Question

How much silicon is lost when metal ions plate out of an HF bath?

A silicon wafer sits in hydrofluoric acid that contains Ag⁺ ions, with no wire attached to it. Suppose that afterwards I know the number N of silver atoms per unit area on the wafer. The electrons that reduced the ions have to come from somewhere, and I take it that they come from silicon that dissolves. Can I get the thickness of silicon lost from N, without knowing the rates of the two reactions? Where does the charge of the metal ion enter? Could the wafer just charge up instead of dissolving? And what happens to the answer if the attack is concentrated in pits? I would like a derivation with the assumptions spelled out.

Answer

Under the premises below, conservation of charge fixes the loss without any rate law. If N atoms per area are plated from ions of charge number z, and each dissolved silicon atom supplies ν electrons to those ions, the mean thickness lost is

h = zN/(ν n_Si),

where n_Si is the number of silicon atoms per volume. If the loss is confined to a fraction φ of the area, the mean depth of the pits is h/φ. The derivation first counts electrons, then turns the count of dissolved atoms into a volume, and then distributes that volume over the surface.

1. Conventions and premises

The wetted face of the wafer is initially a plane of area A, and the other faces are sealed. Every quantity "per area" refers to this projected area, however rough the face becomes. "The solid" means the silicon together with the metal attached to it, and Q is its net electric charge. The elementary charge e is positive. The immersion runs from time 0 to time T. During it, N metal atoms per area are plated and N_Si silicon atoms per area dissolve. Depths count as positive downward from the original plane.

P1. The solid is electrically isolated. Charge crosses its boundary through the reactions of P2 and P3 and by no other route.

P2. Metal is deposited by the reduction

Mᶻ⁺ + z e⁻ → M.

There is no metal on the face at the start, and every atom so formed stays attached and is counted in N.

P3. Every silicon atom that leaves the crystal does so by an oxidation that leaves a net number ν > 0 of electrons in the solid. The number ν is constant during the immersion, and the products go into the bath.

P4. The net charge of the solid is the same at the end as at the start.

P5. The silicon that remains keeps its uniform atomic density n_Si. The region emptied of silicon lies between the original plane and a depth u(x, y) ≥ 0, where x and y are coordinates in that plane.

Sections 2 to 6 use these premises. Section 7 replaces P4 by a model of charging, and section 8 adds further reaction channels.

2. What ν counts

Take the dissolved product to be the ion SiF₆²⁻, and allow hydrogen gas as a by-product. The oxidation of one silicon atom then has the form

Si + p HF → SiF₆²⁻ + b H⁺ + k H₂ + ν e⁻,

with coefficients p, b and k still to be found. Conservation of fluorine gives p = 6. Conservation of hydrogen gives p = b + 2k. The left side is neutral, so conservation of charge gives 0 = −2 + b − ν. The last condition yields b = 2 + ν, and putting this into the hydrogen balance yields k = (4 − ν)/2. Hence

Si + 6 HF → SiF₆²⁻ + (2 + ν) H⁺ + [(4 − ν)/2] H₂ + ν e⁻.   (1)

The silicon goes from oxidation state 0 to +4 whatever the value of ν. Of the four electrons it gives up, 2k = 4 − ν are spent on making H₂, and ν are left for the metal ions. Since k cannot be negative when hydrogen is a product, ν ≤ 4 in this scheme. The case ν = 4 is the one in which no hydrogen is formed:

Si + 6 HF → SiF₆²⁻ + 6 H⁺ + 4 e⁻.   (2)

Balancing the equation therefore does not determine ν. Its value is an input that specifies the dissolution path.

3. The charge balance

Let S(t) be the wetted surface of the solid at time t, including the surface of any metal already deposited. At each point of it, let R_M be the number of metal atoms deposited, and R_Si the number of silicon atoms dissolved, per unit time and per unit of true surface area. Both rates may vary with position and time in any way.

By P2, one deposition event adds a neutral atom to the solid and takes z electrons out of it, so it changes Q by +ze. By P3, one dissolution event removes a neutral atom and leaves ν electrons behind, so it changes Q by −νe. Taking an electron out of the conduction band and injecting a hole into the valence band change Q by the same amount, so this count does not depend on which carrier moves the charge. By P1 there is no further contribution, and currents inside the solid move charge about without changing its total. Therefore

dQ/dt = ze ∫ R_M dS − νe ∫ R_Si dS,   (3)

with both integrals taken over S(t).

The first integral is the number of metal atoms plated per unit time on the whole face. Its time integral from 0 to T is the total number plated, which is AN by P2. In the same way, the time integral of the second is AN_Si. Integrating (3) over the immersion and writing ΔQ = Q(T) − Q(0) gives

ΔQ = eA (zN − νN_Si).   (4)

By P4 the left side vanishes. Dividing by eA and solving for the number of dissolved atoms,

N_Si = zN/ν.   (5)

The rates have dropped out because (4) contains nothing of them but their totals. For the same reason, (5) is a statement about the whole face. It does not require R_Si to be proportional to R_M point by point: metal may land in one place while silicon dissolves in another, with the charge passing between the two places through the solid.

For Ag⁺, z = 1. With ν = 4, equation (5) says that one silicon atom dissolves for every four silver atoms plated. Adding four silver reductions to (2) cancels the electrons and gives the overall reaction

Si + 6 HF + 4 Ag⁺ → SiF₆²⁻ + 6 H⁺ + 4 Ag.   (6)

Each side carries the charge +4e, since −2 + 6 = 4 on the right.

4. From atoms to a thickness

By P5 the volume emptied of silicon is

V = ∫ u(x, y) dx dy,

with the integral taken over the projected area A. Define the mean silicon loss h as the average of the depth over that area, untouched parts included:

h = V/A.   (7)

Before the immersion the volume V held n_Si V atoms, and these are the atoms that dissolved. So n_Si V = AN_Si, or h = N_Si/n_Si. Inserting (5) gives the first result:

h = zN/(ν n_Si).   (8)

N is a number per area and n_Si a number per volume, so their ratio is a length. The charge number z stands in the numerator because a more highly charged ion demands more electrons per plated atom. The number ν stands in the denominator because a silicon atom that supplies more electrons pays for more metal. At fixed z and N, a path with ν = 2 removes twice as much silicon as one with ν = 4. Among the paths described by (1), ν = 4 gives the smallest loss.

The charge per area passed to the metal ions is q = zeN. In terms of it, (8) reads

h = q/(νe n_Si),   (9)

which is Faraday's law of electrolysis for the silicon, written as a thickness.

5. Loss confined to part of the surface

Suppose that at time T the depth u vanishes outside a set of pits whose mouths together cover the projected area φA, with 0 < φ ≤ 1. The untouched area contributes nothing to V, so V equals the integral of u over the mouths. Define the mean pit depth d as the average of u over the mouths:

d = V/(φA).

By (7), V = hA. This gives the second result:

d = h/φ = zN/(φν n_Si).   (10)

If the pits have vertical walls, flat floors and one common depth, d is that depth. For other shapes it is the mean. To compare it with the greatest depth u_max, note that u ≤ u_max over the mouths, so V ≤ u_max φA. Dividing by φA,

u_max ≥ h/φ.   (11)

To see how the shape enters, take identical pits that do not overlap, each with a circular mouth of radius a and the profile

u(r) = u₀ [1 − (r/a)ᵐ] for 0 ≤ r ≤ a,

where r is the distance from the pit's axis, u₀ is the central depth and m > 0. The choice m = 1 is a cone, m = 2 is a paraboloid, and the limit m → ∞ is a flat-floored cylinder. With s = r/a, a ring of width dr takes up the fraction 2πr dr/(πa²) = 2s ds of the mouth. The mean depth over the mouth is then

d = u₀ ∫₀¹ (1 − sᵐ) 2s ds = u₀ [1 − 2/(m + 2)] = u₀ m/(m + 2).

Setting this equal to h/φ gives

u₀ = [(m + 2)/m] h/φ.   (12)

The central depth is h/φ for the cylinder, 2h/φ for the paraboloid and 3h/φ for the cone. The factor (m + 2)/m grows without limit as m → 0, so h and φ set a lower bound on the greatest depth but no upper bound.

The same counting bounds the roughness of the silicon surface, taken without the metal. Let ⟨…⟩ denote an average over the whole area A, so that ⟨u⟩ = h, and define the root-mean-square roughness σ by σ² = ⟨u²⟩ − h². Over the mouths, the average of (u − d)² is not negative, and it equals the average of u² minus d². The average of u² over the mouths is therefore at least d². Since u = 0 elsewhere, ⟨u²⟩ ≥ φd² = h²/φ, and

σ ≥ h √(1/φ − 1),   (13)

with equality for vertical walls and flat floors of one common depth. For the profile above,

⟨u²⟩ = φu₀² ∫₀¹ (1 − sᵐ)² 2s ds
= φu₀² [1 − 4/(m + 2) + 1/(m + 1)]
= φu₀² m²/[(m + 1)(m + 2)].

Inserting u₀ from (12) and subtracting h² gives

σ = h √{(m + 2)/[(m + 1)φ] − 1}.   (14)

6. Pits that lie under the metal

The charge balance does not determine φ, because (4) holds no information on where the atoms leave. One way to fix it is an added geometric premise: the metal forms flat discs of common thickness w and atomic density n_M, and each disc rests on the floor of a flat-floored pit with vertical walls and the same outline, all pits being equally deep.

The discs then cover the same fraction φ as the pits. Their total volume is φAw and they hold AN atoms, so

N = φ n_M w.   (15)

Inserting this in (10), the area fraction cancels:

d = [z n_M/(ν n_Si)] w.   (16)

In this geometry the pit depth is a fixed multiple of the disc thickness, and the multiple is the volume of silicon dissolved per volume of metal plated. The top of a disc lies at the height w − d relative to the original plane. It stands above that plane if z n_M < ν n_Si, and lies below it if the inequality is reversed.

7. Could the wafer charge up instead?

Drop P4 and keep the other premises. Equation (4) then gives N_Si = [zN − ΔQ/(eA)]/ν. Call the resulting mean loss h′, and keep h for the value (8). Dividing by n_Si,

h′ = h [1 − ΔQ/(zeNA)].   (17)

A solid that ends up more positive has supplied some of the electrons from its own store, and has lost correspondingly less silicon.

To bound ΔQ, take a model with linear rate laws. The solid has a single potential U relative to the bath, measured from the value at which the silicon reaction is at rest. The interface has a constant capacitance c per area, so the charge gained per area is cU if U starts from zero. Let j_a be νe times the number of silicon atoms dissolved per area and time, and j_c be ze times the number of metal atoms plated per area and time. Assume

j_a = g_a U,   j_c = g_c (U_c − U),

where g_a and g_c are positive constants and U_c > 0 is the potential at which the metal reaction is at rest. Equation (3), divided by A, becomes

c dU/dt = j_c − j_a = g_c U_c − (g_a + g_c) U.   (18)

This is a linear equation with constant coefficients. Its solution with U(0) = 0 is

U(t) = U_s [1 − exp(−t/τ)],

with U_s = g_c U_c/(g_a + g_c) and τ = c/(g_a + g_c). As U rises, dissolution speeds up and plating slows down, and both currents approach the common value j_s = g_a U_s:

j_a = j_s [1 − exp(−t/τ)],
j_c = j_s [1 + (g_c/g_a) exp(−t/τ)].

Integrating each from 0 to T,

νeN_Si = j_s {T − τ [1 − exp(−T/τ)]},
zeN = j_s {T + (g_c/g_a) τ [1 − exp(−T/τ)]}.

The second minus the first is j_s τ (1 + g_c/g_a)[1 − exp(−T/τ)]. Since j_s τ (1 + g_c/g_a) = cU_s, this difference equals cU(T), as (4) requires. Both totals grow without limit as T increases, while their difference stays below cU_c because U < U_s < U_c. Their ratio therefore tends to 1, which recovers (5). Putting ΔQ/A = cU(T) in (17) gives, for any T > 0,

0 < (h − h′)/h < cU_c/(zeN).   (19)

In this model, charging can stand in for fewer than cU_c/(ze) plated atoms per area. The condition for (8) to hold without P4 is thus met when zeN ≫ cU_c, whatever the two rate constants are.

8. Further reaction channels

Restore P4, and relax P1 to P3 by allowing three more processes, each counted per area. Another oxidant in the bath takes N_X electrons from the solid. A number N_d of metal atoms are plated but then detach as neutral metal, so that they are missing from N. A number N_c of silicon atoms dissolve by a path that leaves no net charge in the solid.

The electrons supplied are now ν(N_Si − N_c), and the electrons consumed are z(N + N_d) + N_X. Equating the two, solving for N_Si and dividing by n_Si gives the total mean loss

h_tot = zN/(ν n_Si) + (zN_d + N_X)/(ν n_Si) + N_c/n_Si.   (20)

None of the added terms is negative, so in the presence of these processes (8) is a lower bound on the loss.

Suppose that N_d = N_c = 0 and that a fraction η of the electrons supplied goes to the metal ions. Then N_X = zN(1 − η)/η, and (20) reduces to h_tot = zN/(ην n_Si). This is (8) with ν replaced by ην, the number of electrons per dissolved silicon atom that reach the metal ions. With ν understood in that sense, (8) keeps its form when a second oxidant competes.

9. Numerical illustration: Ag⁺ in HF with ν = 4

Take reaction (6), so that z = 1 and ν = 4, under P1 to P5. Let the given silver coverage be N = 2.0 × 10¹⁵ cm⁻². For the model crystal assume the round density n_Si = 5.0 × 10²² cm⁻³, and assume that the loss is confined to the area fraction φ = 0.02. The numbers that follow are results of this model.

The charge passed to the silver ions is q = zeN = 3.20 C/m². By (5), the number of silicon atoms dissolved is N_Si = N/4 = 5.00 × 10¹⁴ cm⁻². By (8), the mean loss is

h = N/(4 n_Si) = 0.100 nm.

This is smaller than the edge n_Si^(−1/3) = 0.271 nm of a cube holding one atom, which is possible because h is an average over a face that is mostly untouched. By (10), the mean pit depth is

d = h/φ = 5 nm,

or 18.4 such edges. Equations (12) and (14) give the central depth and the roughness for each of the three shapes:

Flat floor: u₀ = 5 nm, σ = 0.700 nm.
Paraboloid: u₀ = 10 nm, σ = 0.810 nm.
Cone: u₀ = 15 nm, σ = 0.860 nm.

Equation (12) turns the mean loss into a pit depth, and the plot shows this central depth u₀ against the area fraction φ for the three shapes, with N = 2.0 × 10¹⁵ cm⁻², z = 1 and ν = 4 held fixed. The charge balance keeps the mean loss at h = 0.100 nm for every φ, while the pits deepen as 1/φ when the attack is confined to less of the face; the vertical line marks the value φ = 0.02 used here. The shape only shifts the line by a constant factor, and by (11) no shape has a greatest depth below the flat-floor line.

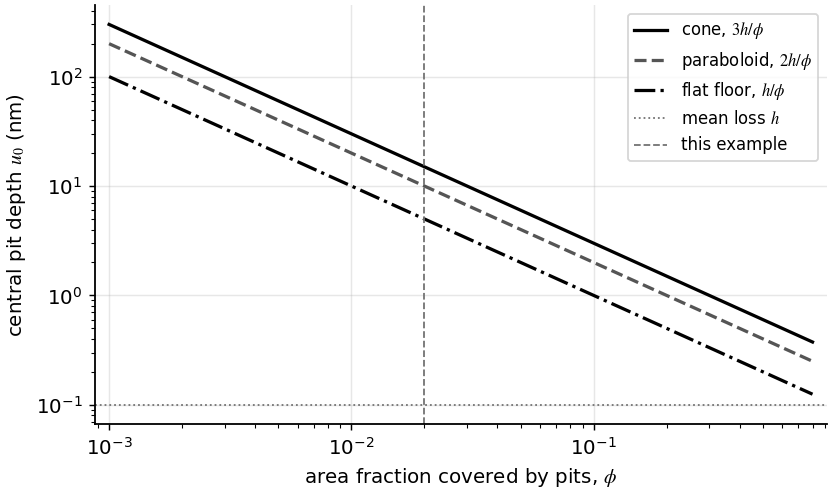

For flat-floored cylindrical pits of assumed radius a = 20 nm, there are φ/(πa²) = 1.59 × 10⁹ pits per cm². Each has lost n_Si πa²d = 3.14 × 10⁵ silicon atoms, whose electrons have plated 1.26 × 10⁶ silver atoms. If that silver sits in the pit as the disc of section 6, with an assumed density n_M = 6.0 × 10²² cm⁻³, equation (15) gives a thickness w = 16.7 nm. By (16), d/w = 0.300, and the disc stands 11.7 nm above the original plane.

To allow for charging as in section 7, assume c = 0.1 F/m² and U_c = 0.5 V. The stored charge is then below cU_c = 0.0500 C/m², and by (19) it lowers h and d by less than 1.6 percent.

In the model, plating 2.0 × 10¹⁵ silver atoms per cm² thus removes 0.100 nm of silicon on average, and confining that loss to 2 percent of the face makes pits with a mean depth of 5 nm.